## The model and its conventions

**Lecturer:** Consider a gas void in the molten Sn-Ag-Cu layer under a power transistor. The void is an isolated sphere of radius $r_0$ while the chamber is at pressure $p_0$. The chamber is then evacuated, and we want the new equilibrium radius $r_1$.

The premises are these. All pressures are absolute. The gas is ideal, its temperature is constant, and no gas enters or leaves the void. The surface tension $\gamma$ is constant. Hydrostatic pressure and the pressure from the curved outer surface of the joint are neglected, so the liquid at rest has the chamber pressure $p$.

**Student:** Boyle's law says $pV$ is constant. If $p$ goes to zero, shouldn't the volume go to infinity?

**Lecturer:** Boyle's law holds for the pressure of the gas, $p_g$. Let us find out how that differs from $p$.

## Problem 1: The pressure inside the void

**Problem.** Find $p_g$ for a void of radius $r$ in equilibrium with liquid at pressure $p$.

**Solution.**

**Lecturer:** Let the radius change by a small amount $dr$. The gas does work $p_g\,dV$. Of this, $p\,dV$ pushes back the liquid, and the rest pays for new surface:

$$(p_g-p)\,dV=\gamma\,dA .$$

For a sphere, $dV=4\pi r^2\,dr$ and $dA=8\pi r\,dr$. Division gives

$$p_g=p+\frac{2\gamma}{r}.$$

**Student:** A bubble wall has an inside and an outside. Why not count two surfaces and write $4\gamma/r$?

**Lecturer:** Two surfaces would need a thin liquid film with gas on both sides. Our void has gas on one side and bulk liquid on the other. That is one interface of area $4\pi r^2$, and hence $2\gamma/r$.

**Student:** So at $p=0$ the gas still has a pressure?

**Lecturer:** Yes, $p_g=2\gamma/r$. The surface confines the gas after the chamber pressure has gone, so a finite radius is possible.

## Problem 2: Counting the gas

**Problem.** Express the fixed gas content through $p_0$, $r_0$ and $\gamma$.

**Solution.**

**Lecturer:** The ideal gas law for $n$ moles at temperature $T$ reads

$$p_g\,\frac{4\pi}{3}r^3=nRT .$$

Since $n$ and $T$ are constant, so is the product

$$K\equiv p_g r^3=\frac{3nRT}{4\pi}.$$

We evaluate it in the initial state, with the gas pressure from Problem 1:

$$K=\left(p_0+\frac{2\gamma}{r_0}\right)r_0^3=p_0r_0^3+2\gamma r_0^2 .$$

**Student:** The void formed in a chamber at $p_0$. May I not set its gas pressure to $p_0$ and drop the second term?

**Lecturer:** Then the initial void would not be in equilibrium: its gas could not balance both the liquid and the surface. We shall see in Problem 4 that dropping the term even reverses the sign of the size change for small voids.

**Student:** And the temperature? You have not given me one.

**Lecturer:** It enters through $nRT$, which has the same value before and after. Once $K$ is written with $p_0$, $r_0$ and $\gamma$, no separate value of $T$ is needed.

## Problem 3: The radius at any chamber pressure

**Problem.** Find the equation for the equilibrium radius at a chamber pressure $p\ge 0$. Show that it has one positive solution, and that this solution grows when $p$ falls.

**Solution.**

**Lecturer:** Put $p_g=K/r^3$ into the pressure balance and multiply by $r^3$:

$$p\,r^3+2\gamma r^2=K .$$

For $r>0$ the left side has the derivative $3pr^2+4\gamma r>0$. It rises steadily from zero without bound, so it takes the positive value $K$ exactly once.

To see how the radius responds, differentiate at constant $K$:

$$r^3\,dp+(3pr^2+4\gamma r)\,dr=0,$$

$$\frac{dr}{dp}=-\frac{r^2}{3pr+4\gamma}<0 .$$

A lower chamber pressure therefore means a larger void.

**Student:** What if the chamber is filled with gas again while the solder is still molten? Does the void keep its larger size?

**Lecturer:** Set $p=p_0$ in the equation. The radius $r_0$ satisfies it, and there is one positive solution. At unchanged gas content, the equilibrium radius is $r_0$ again.

**Student:** Then the cycle has gained nothing?

**Lecturer:** Not for a void that keeps all its gas. A void that ends smaller at the same $p_0$ and temperature must have a smaller $K$, because the left side increases with $r$. It must have lost gas, which our premises exclude.

## Problem 4: Removing the chamber pressure

**Problem.** Find $r_1$ for $p=0$.

**Solution.**

**Lecturer:** The cubic term disappears:

$$2\gamma r_1^2=p_0r_0^3+2\gamma r_0^2 .$$

Divide by $2\gamma$ and take the positive root:

$$r_1^2=r_0^2+\frac{p_0r_0^3}{2\gamma},$$

$$\boxed{\,r_1=r_0\sqrt{1+\frac{p_0r_0}{2\gamma}}\,}$$

**Student:** This contains $p_0$, but that pressure has been removed. How can the void remember it?

**Lecturer:** Through its gas content. For a given $r_0$, a higher $p_0$ means that more gas was packed into the same initial volume.

**Student:** By that argument a higher $\gamma$ also packs in more gas. Shouldn't it make the final void larger?

**Lecturer:** Look at the expression for $r_1^2$. The gas held by the initial surface pressure contributes $r_0^2$, whatever $\gamma$ is: a higher surface tension packs in more of it, and later confines it more strongly in the same proportion. The gas held by $p_0$ contributes $p_0r_0^3/(2\gamma)$, which falls as $\gamma$ rises. So the final void is smaller.

**Student:** And my shortcut from Problem 2?

**Lecturer:** With $K=p_0r_0^3$ you would get $r_0\sqrt{p_0r_0/(2\gamma)}$. For $r_0<2\gamma/p_0$ this is less than $r_0$, so the void would shrink on evacuation. That contradicts $dr/dp<0$.

## Problem 5: Does the void stop there?

**Problem.** Show that the equilibrium is stable against changes of radius.

**Solution.**

**Student:** A balance of pressures could be a balance on a hilltop. Why should the void not run away once it starts to grow?

**Lecturer:** We compare energies. At constant temperature, the relevant potential adds the surface energy, the work against the chamber pressure and the free energy of the gas. Relative to the initial radius,

$$\Phi(r)=4\pi\gamma(r^2-r_0^2)+\frac{4\pi}{3}p(r^3-r_0^3)-4\pi K\ln\frac{r}{r_0}.$$

The last term is minus the isothermal work of the gas:

$$\int_{r_0}^{r}\frac{K}{s^3}\,4\pi s^2\,ds=4\pi K\ln\frac{r}{r_0}.$$

The derivative of the potential is

$$\Phi'(r)=\frac{4\pi}{r}\left(p\,r^3+2\gamma r^2-K\right).$$

The bracket is the equation of Problem 3. It is negative below the equilibrium radius and positive above it, so $\Phi$ has its minimum there. This holds for every $p\ge0$.

In vacuum $K=2\gamma r_1^2$, and the curvature at the minimum is

$$\Phi''(r_1)=8\pi\gamma+\frac{4\pi K}{r_1^2}=16\pi\gamma>0 .$$

**Student:** But the surface pressure gets weaker as the void grows. Doesn't that help it to run away?

**Lecturer:** The surface pressure falls as $1/r$, while the gas pressure falls as $1/r^3$. Beyond $r_1$ the gas pressure is the smaller of the two, and the void is driven back.

## Problem 6: Which voids grow most?

**Problem.** Find the radius that separates weak from strong expansion, and compare small and large voids.

**Solution.**

**Lecturer:** Define $r_*=2\gamma/p_0$, the radius at which the initial surface pressure equals $p_0$. Then

$$\frac{r_1}{r_0}=\sqrt{1+\frac{r_0}{r_*}},\qquad \frac{A_1}{A_0}=1+\frac{r_0}{r_*},\qquad \frac{V_1}{V_0}=\left(1+\frac{r_0}{r_*}\right)^{3/2},$$

where $A$ is the area of the void projected onto the die and $V$ is its volume. At $r_0=r_*$ the projected area doubles.

For $r_0\ll r_*$, the expansion of the square root gives

$$r_1\simeq r_0\left(1+\frac{r_0}{2r_*}\right).$$

For $r_0\gg r_*$, the 1 under the root drops out and $r_1\simeq r_0^{3/2}/r_*^{1/2}$.

The expansion ratio $r_1/r_0$ in vacuum is plotted against $r_0/r_*$, together with its two approximations; in these variables the curves hold for any fixed $p_0$ and $\gamma$. The full result follows the small-void approximation on the left and approaches the large-void one on the right, with the change between them around $r_0=r_*$.

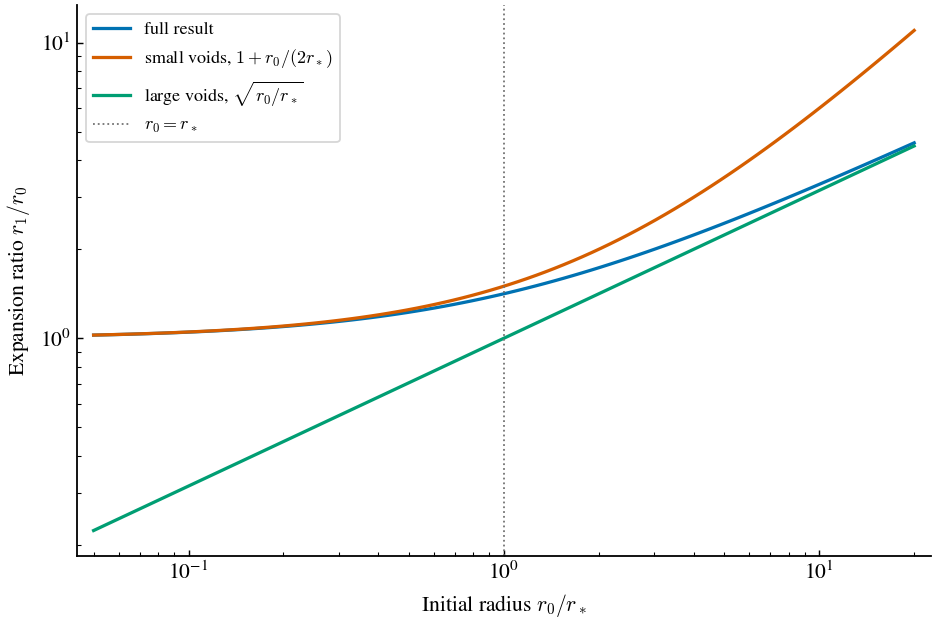

**Student:** So if one void starts with twice the radius of another, does it end with twice the radius?

**Lecturer:** It ends with more than twice. The logarithmic slope is

$$\frac{d\ln r_1}{d\ln r_0}=1+\frac{r_0}{2(r_*+r_0)},$$

which lies between 1 and 3/2. Evacuation widens the ratio between unequal voids.

## Problem 7: The die attach

**Problem.** A model Sn-Ag-Cu die attach has a molten layer 100 µm thick. The chamber goes from 100 kPa to vacuum. The surface tension is assumed to be 0.5 N/m. Find the final size of voids with initial radii of 5, 10 and 20 µm, centred in the layer. Then find the effect of a residual pressure of 1 kPa on the largest of them, and the largest initial radius for which the expanded sphere still fits into the layer.

**Solution.**

**Lecturer:** The separating radius is $r_*=2\gamma/p_0=$ 10 µm. The boxed result gives:

| $r_0$ (µm) | $r_1$ (µm) | $r_1/r_0$ | $A_1/A_0$ | $V_1/V_0$ |
|---|---|---|---|---|
| 5 | 6.12 | 1.22 | 1.50 | 1.84 |
| 10 | 14.1 | 1.41 | 2 | 2.83 |
| 20 | 34.6 | 1.73 | 3 | 5.20 |

The largest final diameter is 69.3 µm. This is less than the layer thickness, so all three spheres fit.

**Student:** Can you check the last row without the formula?

**Lecturer:** Use the gas pressures. Initially $p_0+2\gamma/r_0=$ 150 kPa, and finally $2\gamma/r_1=$ 28.9 kPa. Their ratio is 5.20, which is the volume ratio that Boyle's law requires.

**Student:** My pump does not reach zero pressure.

**Lecturer:** Then use the slope from Problem 3. At $p=0$ it is $-r_1^2/(4\gamma)$, so to first order

$$r\simeq r_1-\frac{p\,r_1^2}{4\gamma}.$$

At 1 kPa this gives 34.04 µm for the largest void. The full cubic equation gives 34.07 µm, compared with 34.64 µm in vacuum.

**Student:** You assumed the surface tension. How much hangs on that?

**Lecturer:** Differentiate the logarithm of the boxed result at fixed $r_0$ and $p_0$:

$$\frac{d\ln r_1}{d\ln\gamma}=-\frac{r_0}{2(r_*+r_0)}.$$

For the largest void this is −0.333. Its magnitude is below 1/2 for every $r_0$, so a small relative error in $\gamma$ causes less than half that relative error in $r_1$.

**Student:** And when does the void become too large for the layer?

**Lecturer:** A centred sphere just touches both faces when $2r_1=H$, where $H$ is the layer thickness. Squaring the boxed result gives

$$r_0^2\left(1+\frac{r_0}{r_*}\right)=\frac{H^2}{4}.$$

With $y=r_0/r_*$ this becomes

$$y^3+y^2=\frac{H^2}{4r_*^2}.$$

The left side increases for $y>0$, so there is one positive root, $y=$ 2.63. The limiting initial radius is 26.3 µm.

**Student:** So a void of that radius has an initial diameter of 52.5 µm and fits with room to spare, yet in vacuum it spans the whole layer?

**Lecturer:** Yes. For a larger initial void, the sphere required by the formula would be wider than the layer. The die and the substrate would then constrain its shape, and the premise of an isolated sphere would no longer hold.